Magnetic impurity on a helical edge: vanishing dc backscattering

1. Premises and conventions

I consider one infinite, uniform helical edge along x and a single localized spin of magnitude S at x = 0. Right movers have spin up and left movers have spin down along an axis z that is the same for all momenta. There is no magnetic field. Spins are in units of ħ, the electron charge is q = −e, and kT is the thermal energy. I want the conductance G(ω) of this edge, in particular at ω = 0.

The edge electrons interact by short-range forward scattering, so I use the bosonization rules of a Luttinger liquid. The densities n_R and n_L of right and left movers are expressed through two fields φ and Π:

[φ(x), Π(y)] = iπ δ(x − y),  n_R + n_L = −∂ₓφ/π,  n_R − n_L = Π/π.  (1)

Spin is tied to the direction of motion, so the electron spin densities are

sz = Π/2π,  s⁺ = ψ_R†ψ_L = e^(2iφ)/(2πa),  s⁻ = (s⁺)†.  (2)

Here a is a short-distance cutoff, and the constant phase from the Klein factors is absorbed in φ. The clean edge has the Hamiltonian

H₀ = (ħv/2π) ∫dx [KΠ² + (∂ₓφ)²/K],  (3)

with velocity v and Luttinger parameter K > 0. Free electrons have K = 1.

I define the fields at the impurity, φ₀ and Π₀, as averages of φ and Π with a weight δₐ(x) whose Fourier transform at wave number p is e^(−|p|a/2). Parseval's theorem gives ∫δₐ² dx = 1/(πa). The cutoff energy is Λ = ħv/a. I assume that kT, ħω and the bias energy are all much smaller than Λ, and I replace δₐ by δ wherever the result stays finite.

The impurity couples to the edge by an exchange with axial symmetry about z, and I allow an axial anisotropy D:

H_imp = Jz Sz sz + (J⊥/2)(S⁺s⁻ + S⁻s⁺) + D Sz²
      = Jz Sz Π₀/2π + g [S⁺e^(−2iφ₀) + S⁻e^(2iφ₀)] + D Sz²,  (4)

where g = J⊥/(4πa). The exchange constants have the dimension energy × length and are defined within this cutoff scheme. Their dimensionless forms are jz = Jz/(2πħv) and j⊥ = J⊥/(2πħv). I take K > jz/2.

The voltage drops at the impurity: the electrostatic potential is V(t)/2 on the left and −V(t)/2 on the right. I multiply it by the charge density −q∂ₓφ/π and integrate by parts. The derivative of the potential is −Vδ(x), so the coupling is

H_V = −qVφ₀/π.  (5)

The continuity equation applied to (1) gives the electric current toward positive x,

I(x, t) = (q/π) ∂ₜφ(x, t).  (6)

For V ∝ e^(−iωt) I define G(ω) by ⟨I(0, t)⟩ = G(ω)V(t). In the remote past J⊥ and V are switched off and the system is in equilibrium at temperature T.

2. The conservation law

The total electron spin is Σ = ∫sz dx = (N_R − N_L)/2, where N_R and N_L count right and left movers. From (1), [Σ, φ₀] = −i/2, and therefore [Σ, e^(±2iφ₀)] = ±e^(±2iφ₀). The impurity obeys [Sz, S^±] = ±S^±. In each flip term of (4) the two changes cancel, and the other terms commute with Σ and Sz separately. The operator Σ also commutes with H₀, which contains φ through its gradient. Hence

[Σ + Sz, H₀ + H_imp] = 0.  (7)

Turning a right mover into a left mover lowers Σ by one, so it raises Sz by one. The reverse process lowers Sz by one. The net number of electrons backscattered per unit time is thus dSz/dt. To convert this number into a current on an interacting edge I have to solve for the field φ, and I first remove Jz from the problem.

3. Absorbing the longitudinal exchange

I apply the unitary transformation U = exp(iλSzφ₀), with a real λ still to be chosen. The commutator of the exponent with Π(x) commutes with the exponent, so the expansion of UΠU† stops after one term. On the spin, U acts as a rotation about z by an angle proportional to φ₀. This gives

UΠ(x)U† = Π(x) − πλSz δₐ(x),  US^±U† = S^± e^(±iλφ₀).  (8)

Both φ and Sz commute with U, so the voltage term, the current and the impurity polarization keep their form.

Inserting (8) in (3) and in the Jz term of (4), I find

H₀ → H₀ − ħvKλ SzΠ₀ + (ħvKλ²/2a) Sz²,
Jz SzΠ₀/2π → Jz SzΠ₀/2π − (Jzλ/2πa) Sz².

The terms in SzΠ₀ cancel if λ = Jz/(2πħvK) = jz/K. With this choice the two new terms in Sz² add up to −Kλ²Λ/2. In the flip term, S⁺e^(−2iφ₀) becomes S⁺e^(−i(2 − λ)φ₀). The full Hamiltonian is now

H = H₀ + g [S⁺e^(−2iηφ₀) + S⁻e^(2iηφ₀)] + D′Sz² − qVφ₀/π,  (9)

with

η = 1 − λ/2,  D′ = D − Kλ²Λ/2,  λ = jz/K.  (10)

The premise K > jz/2 makes η positive. At g = 0 and V = 0 the field and the spin in (9) are decoupled, so the initial state is the product of a thermal state of H₀ and a thermal state of the spin.

4. The current and the dc result

I use the Heisenberg equations ∂ₜO = (i/ħ)[H, O]. With the commutator (1), the Hamiltonian (9) gives

∂ₜφ = vKΠ,  ∂ₜΠ = (v/K) ∂ₓ²φ + (π/ħ) δ(x) f(t).  (11)

The local force f is minus the derivative of the impurity and voltage terms with respect to φ₀:

f = qV/π + 2iηg [S⁺e^(−2iηφ₀) − S⁻e^(2iηφ₀)].  (12)

For the spin I use [S^±, Sz] = ∓S^± and find

dSz/dt = −(ig/ħ) [S⁺e^(−2iηφ₀) − S⁻e^(2iηφ₀)].  (13)

The same bracket appears in (12) and (13). Eliminating it leaves an operator identity, which is the local form of the conservation law:

f = qV/π − 2ηħ dSz/dt.  (14)

Next I eliminate Π from (11) and get a wave equation with a point source,

∂ₜ²φ − v² ∂ₓ²φ = (πvK/ħ) δ(x) f(t).  (15)

An outgoing wave F(t − |x|/v) solves the homogeneous equation on both sides of the origin. Its slope jumps by −(2/v) dF/dt at x = 0, so the left side of (15) equals 2v δ(x) dF/dt. Matching the source requires dF/dt = πKf/2ħ. The retarded solution therefore obeys

∂ₜφ(x, t) = ∂ₜφ_in(x, t) + (πK/2ħ) f(t − |x|/v),  (16)

where φ_in is the free field that evolves under H₀ from the remote past. That field is thermal and carries no mean current.

I insert (16) in (6), set x = 0, use (14) and take the average. With M = ⟨Sz⟩ and q²/(2πħ) = e²/h, the result is

⟨I⟩ = (Ke²/h) V − I_b,  I_b = Kηq dM/dt.  (17)

The first term is the current of the clean infinite edge. The second defines the backscattered current I_b. Each upward step of the impurity spin removes a charge Kηq from the transmitted current. For K = 1 and Jz = 0 this is one electron charge, and I_b = q dM/dt reproduces the counting of section 2.

The polarization M lies between −S and S. I average I_b over a time interval of length t₀, which turns the derivative into a difference of end values:

|(1/t₀) ∫I_b dt| = Kηe |M(t₀) − M(0)|/t₀ ≤ 2SKηe/t₀.  (18)

The bound goes to zero as t₀ → ∞. The dc backscattered current vanishes, and the dc conductance keeps its clean value Ke²/h. I have made no expansion in J⊥ and no linearization in V, and D′ is arbitrary. The result holds at any temperature and bias within the premises of section 1.

5. The spin-flip rate

At finite frequency (17) requires the motion of M. I now add three premises. First, I assume D′ = 0, so that the 2S + 1 levels Sz = m are degenerate at g = 0, and I assume that any splitting of these levels induced by J⊥ is small compared with kT. Second, J⊥ is weak enough for the flip rates to be taken at second order in g. Third, the voltage and the level populations change little during the correlation time of the edge, a condition that I make quantitative in section 6.

I work in the interaction picture with respect to H₀ + H_V. By (16) with f = qV/π, the field at the impurity is then φ_in plus the classical part (Kq/2ħ)∫V dt. The term of (9) that contains S⁺ acquires the factor exp[−(i/ħ)∫ε dt], where

ε = KηqV.  (19)

The source thus supplies the energy ε to an upward flip and −ε to a downward flip.

The squared matrix elements of S⁺ and S⁻ acting on level m are

αₘ = S(S + 1) − m(m + 1),  βₘ = S(S + 1) − m(m − 1).

Fermi's golden rule gives the rate αₘW(ε) for m → m + 1 and the rate βₘW(−ε) for m → m − 1. Writing its energy delta function as a time integral, I have

W(E) = (g/ħ)² ∫dt e^(iEt/ħ) C(t),  C(t) = ⟨e^(2iηφ₀(t)) e^(−2iηφ₀(0))⟩.  (20)

The integral runs over all t, and the average is over the free thermal field. The same C serves for both directions because H₀ is unchanged when φ and Π change sign together.

The free field is Gaussian, so C = exp(−4η²Φ), with Φ(t) = ⟨φ₀(0)² − φ₀(t)φ₀(0)⟩. I obtain Φ from the fluctuation–dissipation theorem. According to (16), the response of φ₀ to a force of frequency Ω has the imaginary part πK/(2ħΩ). The weight δₐ enters once in the force and once in the field, which multiplies this by e^(−Ωa/v). With the Bose function n_B(Ω), the theorem gives

Φ(t) = (K/2) ∫₀^∞ (dΩ/Ω) e^(−Ωa/v) [1 − e^(−iΩt) + 2n_B(Ω)(1 − cos Ωt)].  (21)

The part without n_B is a Frullani integral and equals ln(1 + ivt/a). In the thermal part I drop the cutoff factor, since kT ≪ Λ, and expand n_B as the sum of e^(−lħΩ/kT) over l = 1, 2, and so on. With y = πkTt/ħ, the term l contributes ln[1 + y²/(πl)²]. Euler's product for the hyperbolic sine sums these terms to ln(sinh y/y). Exponentiating, I obtain

C(t) = [(1 + ivt/a) (sinh y)/y]^(−2·K′),  K′ = Kη² = K (1 − λ/2)².  (22)

The longitudinal exchange has shifted the exponent from K to K′. For 0 < jz/2 < K the shift is downward.

The function (22) is analytic in the strip −π < Im y ≤ 0 and decays at both ends of it. By Cauchy's theorem I can move the contour in (20) to y = u − iπ/2, with u real. On that line |vt/a| ≥ Λ/(2kT) ≫ 1, so I drop the 1 beside ivt/a = iyΛ/(πkT). Since i sinh y = cosh u there, the factors of the integrand become

C = [πkT/(Λ cosh u)]^(2·K′),  e^(iEt/ħ) = e^(E/2kT) e^(iEu/πkT),  dt = ħ du/(πkT).

The substitution w = e^(2u) turns the remaining integral into Euler's beta integral. For real b,

∫du e^(ibu) (cosh u)^(−2·K′) = 2^(2·K′ − 1) |Γ(K′ + ib/2)|²/Γ(2·K′).  (23)

I set b = E/(πkT) and collect the prefactors with (g/ħ)² a/v = j⊥²Λ/(4ħ). This gives

W(E) = (j⊥²Λ/4ħ) (2πkT/Λ)^(2·K′ − 1) e^(E/2kT) |Γ(K′ + iE/(2πkT))|²/Γ(2·K′).  (24)

The spin-flip rate at zero bias, γ₀ = W(0), is

γ₀ = (j⊥²Λ/4ħ) (2πkT/Λ)^(2·K′ − 1) Γ(K′)²/Γ(2·K′).  (25)

It scales as J⊥² T^(2·K′ − 1). The squared modulus in (24) is even in E, which gives detailed balance and the expansion to first order in the bias:

W(−E) = e^(−E/kT) W(E),  W(±ε) ≈ γ₀ (1 ± ε/2kT).  (26)

I check the normalization with free electrons, K = 1 and Jz = 0. Each branch has the density of states 1/(2πħv) per unit length, and the flip matrix element is J⊥/2. With the Fermi function n_F, the golden rule for the fermions gives

W(E) = (πj⊥²/2ħ) ∫dξ n_F(ξ)[1 − n_F(ξ + E)] = (πj⊥²/2ħ) E/(1 − e^(−E/kT)).

Equation (24) at K′ = 1 reduces to the same expression, because |Γ(1 + iz)|² = πz/sinh πz for real z.

6. Motion of the impurity polarization

At long times (22) decays as exp(−2πK′kT|t|/ħ). I take K′ of order one, so the correlation time is of order ħ/kT. The third premise of section 5 then requires that ω and the escape rate from every level be small compared with kT/ħ. At small bias the escape rate is γ₀(αₘ + βₘ), which is at most 2S(S + 1)γ₀. The conditions are

ħω ≪ kT,  2S(S + 1)ħγ₀ ≪ kT.

The first premise of section 5 restricts the level splitting. At zero bias, second-order perturbation theory shifts level m by (g²/ħ)(αₘ + βₘ) Im ∫₀^∞ C(t) dt. For K′ > 1/2, (22) gives the imaginary part of this integral as −a/[v(2·K′ − 1)], to leading order in kT/Λ. Since αₘ + βₘ = 2S(S + 1) − 2m², the levels then spread over at most δE = S²j⊥²Λ/[2(2·K′ − 1)], and the premise is met if δE ≪ kT.

The variance of φ₀ diverges at small Ω. The Gaussian average of two exponentials of φ₀ therefore vanishes unless their exponents have opposite coefficients. This removes the second-order terms with two S⁺ or two S⁻, and the populations Pₘ obey a closed master equation:

dPₘ/dt = W(ε)[αₘ₋₁Pₘ₋₁ − αₘPₘ] + W(−ε)[βₘ₊₁Pₘ₊₁ − βₘPₘ].  (27)

For a constant voltage I try Pₘ ∝ e^(mε/kT). Since αₘ = βₘ₊₁, detailed balance (26) makes the flow from m to m + 1 equal to the flow back, for every m. This is therefore the stationary state. The impurity keeps flipping in it, but it has become polarized to the point where it reflects as many left movers as right movers. This is how the rate equation satisfies the bound (18).

To follow the approach to that state, I multiply (27) by m and sum. Each upward flip adds one to m and each downward flip subtracts one, so dM/dt = W(ε)⟨αₘ⟩ − W(−ε)⟨βₘ⟩. Inserting αₘ and βₘ gives

dM/dt = [W(ε) − W(−ε)] [S(S + 1) − ⟨Sz²⟩] − [W(ε) + W(−ε)] M.  (28)

I now restrict the bias to S|ε| ≪ kT and keep first order. By (26), the difference of the rates is γ₀ε/kT. It is already of first order, so I evaluate ⟨Sz²⟩ with equal populations, where it is S(S + 1)/3. The polarization M is also of first order, so the sum of the rates can be replaced by 2γ₀. The equation closes:

dM/dt = −γ (M − χε),  γ = 2γ₀,  χ = S(S + 1)/(3kT).  (29)

The polarization relaxes toward the Curie value χε at a rate γ that does not depend on S.

7. The conductance at finite frequency

For V ∝ e^(−iωt), equation (29) has the solution M = χε γ/(γ − iω). I insert it in (17), with dM/dt = −iωM and ε from (19). The charge Kηq enters twice, once in the drive and once in the current, and (Kηq)² = KK′e². Writing G(ω) = Ke²/h + δG(ω), I find

δG(ω) = −ΔG ω/(ω + iγ),  (30)

where

ΔG = KK′e²χγ = (2/3) S(S + 1) KK′ e²γ₀/kT.  (31)

The real and imaginary parts are

Re δG = −ΔG ω²/(ω² + γ²),  Im δG = ΔG ωγ/(ω² + γ²).  (32)

The real part is proportional to γ₀ω²/(ω² + γ²). It vanishes quadratically at dc, reaches half of its full size at ω = γ, and levels off at −ΔG for γ ≪ ω ≪ kT/ħ. The imaginary part vanishes linearly at dc and has its maximum ΔG/2 at ω = γ.

By (25) and (31), the plateau scales as J⊥² T^(2·K′ − 2). The ratio ħγ/kT has the same temperature dependence. For K′ < 1 both grow on cooling, so the weak-coupling condition of section 6 sets a lower limit on the temperature at which (30) applies. The bound (18) does not rest on that condition.

The limit ω → 0 does not commute with the expansion in J⊥. If I expand (30) at fixed ω, the term of order J⊥² is the constant −ΔG, and the following terms come in powers of γ/ω. That series converges for ω > γ. Its first term cannot be continued to dc, where the full expression is zero.

The same result can be read in time. I switch on a small constant voltage at t = 0, starting from M = 0. Equation (29) gives M = χε(1 − e^(−γt)), and (17) gives I_b = ΔG V e^(−γt). The total backscattered charge is

Q_b = ΔG V/γ = KK′e²χV.  (33)

It is finite and independent of J⊥. The transverse exchange fixes the time over which this charge is reflected.

8. Terms that produce a dc correction

The bound (18) holds for any J⊥ and D and any Jz with jz/2 < K, so in this range an exchange anisotropy with axial symmetry, Jz ≠ J⊥, produces no dc correction. To obtain one I add to (4) a second flip process that changes Σ + Sz by ν units. I treat two cases, one at a time, under the premises of sections 5 and 6.

(a) Exchange anisotropy in the plane. Unequal couplings Jx Sx sx + Jy Sy sy give the flip term of (4) with J⊥ = (Jx + Jy)/2, plus a term (Jₐ/2)(S⁺s⁺ + S⁻s⁻) with Jₐ = (Jx − Jy)/2. The new term raises or lowers both spins together, so ν = 2. For this case I take 0 < jz/2 < K.

(b) External spin relaxation. An independent bath couples through S⁺B + S⁻B†. I assume that it is in equilibrium at T, that its correlation time is at most of order ħ/kT, and that ⟨B⟩ = 0 and ⟨B(t)B(0)⟩ = 0. It flips the impurity without flipping an electron, so ν = 1.

By (8), the transformation U attaches e^(iλφ₀) to S⁺ in the new term as well. In both cases that term then contains S⁺e^(−2iη₂φ₀), with η₂ = η − ν. I label the original process by η₁ = η and γ₁ = γ. In case (a) the product of the two flip terms contains (S⁺)²e^(−2i(η₁ + η₂)φ₀) = (S⁺)²e^(2iλφ₀) and its conjugate, which are nonzero for S > 1/2. By (8), this is the form that an in-plane single-ion anisotropy (S⁺)² + (S⁻)² takes under U. For case (a) with S > 1/2, I assume that the Hamiltonian also contains such a single-ion term, chosen to cancel the one induced at order J⊥Jₐ.

The golden-rule rates of the two processes add. In case (a) the reason is that η₂ ≠ ±η₁, so the mixed averages of the exponentials vanish. In case (b) the mixed averages contain ⟨B⟩ = 0.

Let R₁ and R₂ be the contributions of the two processes to dM/dt. The steps from (12) to (14) apply to each term separately, so process r adds −2ħηᵣRᵣ to the mean force. Equation (17) is replaced by

I_b = Kq (η₁R₁ + η₂R₂).  (34)

Process r receives the energy KηᵣqV in an upward flip. Its golden-rule rate Wᵣ obeys detailed balance, because the edge and the bath are thermal at the same temperature. With SK|ηᵣqV| ≪ kT for both processes, the steps from (27) to (29) then give

Rᵣ = −γᵣ (M − χKηᵣqV),  γᵣ = 2Wᵣ(0).  (35)

In case (a), γ₂ is twice the expression (25) with J⊥ replaced by Jₐ and K′ replaced by Kη₂². In case (b), I treat γ₂ as a parameter of the bath.

In the stationary state R₂ = −R₁. Subtracting the two equations (35) after dividing each by its rate eliminates M:

R₁/γ₁ − R₂/γ₂ = χK(η₁ − η₂)qV = νχKqV.

Hence R₁ = νχKqV γγ₂/(γ + γ₂). Equation (34) reduces to I_b = νKqR₁, and the dc correction is

δG(0) = −ν²K²e²χ γγ₂/(γ + γ₂).  (36)

The two processes pull the spin toward different polarizations, so one of them steadily raises Sz while the other lowers it. The correction is negative, and Jz enters it through the rates alone. For γ₂ ≪ γ it tends to −ν²K²e²χγ₂, which is set by the process that breaks the conservation law and is independent of J⊥. It vanishes as γ₂ → 0, in agreement with (18).

9. Numerical illustration

I take a model of one Mn spin at the edge of a (Hg,Mn)Te quantum well. All its parameters are assumed, and the results belong to this model. I assume S = 2.5, D′ = 0, v = 5 × 10⁵ m/s, K = 0.8, Λ = 10 meV, J⊥ = 20 meV nm and Jz = 100 meV nm. The temperature is 2 K.

The cutoff length is a = 32.9 nm, and the dimensionless couplings are j⊥ = 0.00967 and jz = 0.0484. Equations (10) and (22) give η = 0.970 and K′ = 0.752, so the flip rate varies as T to the power 0.505. From (25), γ₀ = 1.95 × 10⁸ s⁻¹. The polarization relaxes at γ = 3.90 × 10⁸ s⁻¹, which corresponds to a crossover frequency γ/2π = 62.1 MHz.

Equation (31) gives the plateau ΔG = 0.0164 e²/h, to be subtracted from the clean conductance of 0.8 e²/h. From (32) I obtain the following values, with δG in units of e²/h.

ω/γ     ω/2π in MHz     Re δG     Im δG
0       0       0       0
0.1    6.21     −1.63 × 10⁻⁴     0.00163
1/3     20.7     −0.00164     0.00493
1       62.1     −0.00821     0.00821
3       186     −0.0148     0.00493
10      621     −0.0163     0.00163

The small parameters of the derivation are δE/kT = 0.0336, kT/Λ = 0.0172, 2S(S + 1)ħγ₀/kT = 0.0130 and, in the last row, ħω/kT = 0.0149. Each is below 0.05.

How does the backscattering disappear as the frequency is lowered? The figure shows the two parts of δG from (32) against ω/γ for the model edge at 2 K, where γ/2π = 62.1 MHz and ΔG = 0.0164 e²/h. For ω ≫ γ the real part lies on the plateau −ΔG, which is the term of order J⊥², but it rises through −ΔG/2 at ω = γ, where the imaginary part peaks, and both parts go to zero toward dc.

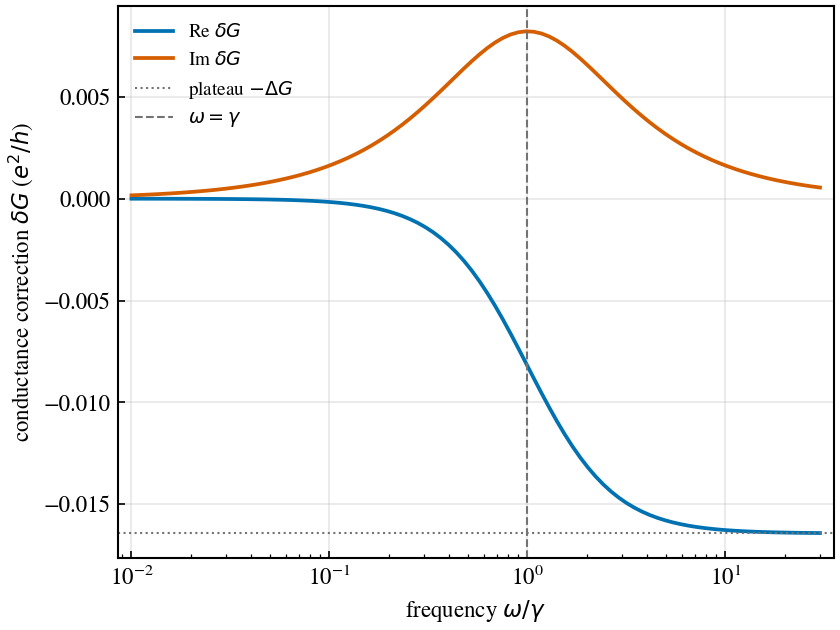

A voltage step of 0.004 mV has S|ε|/kT = 0.0450. By (33) it produces a mean backscattered charge of 0.0407 e, carried by a current that decays with the time constant 1/γ = 2.56 ns.

Finally I break the conservation law in the two ways of section 8, assuming in case (a) that the induced single-ion anisotropy is cancelled. An assumed in-plane anisotropy Jₐ = 2 meV nm gives γ₂ = 2.05 × 10⁶ s⁻¹, and (36) gives δG(0) = −3.66 × 10⁻⁴ e²/h. An assumed bath with γ₂ = 10⁶ s⁻¹ gives instead δG(0) = −4.47 × 10⁻⁵ e²/h. Both corrections are smaller in magnitude than a twentieth of the plateau ΔG. With neither term present, δG(0) = 0 and the dc conductance of the model edge is 0.8 e²/h.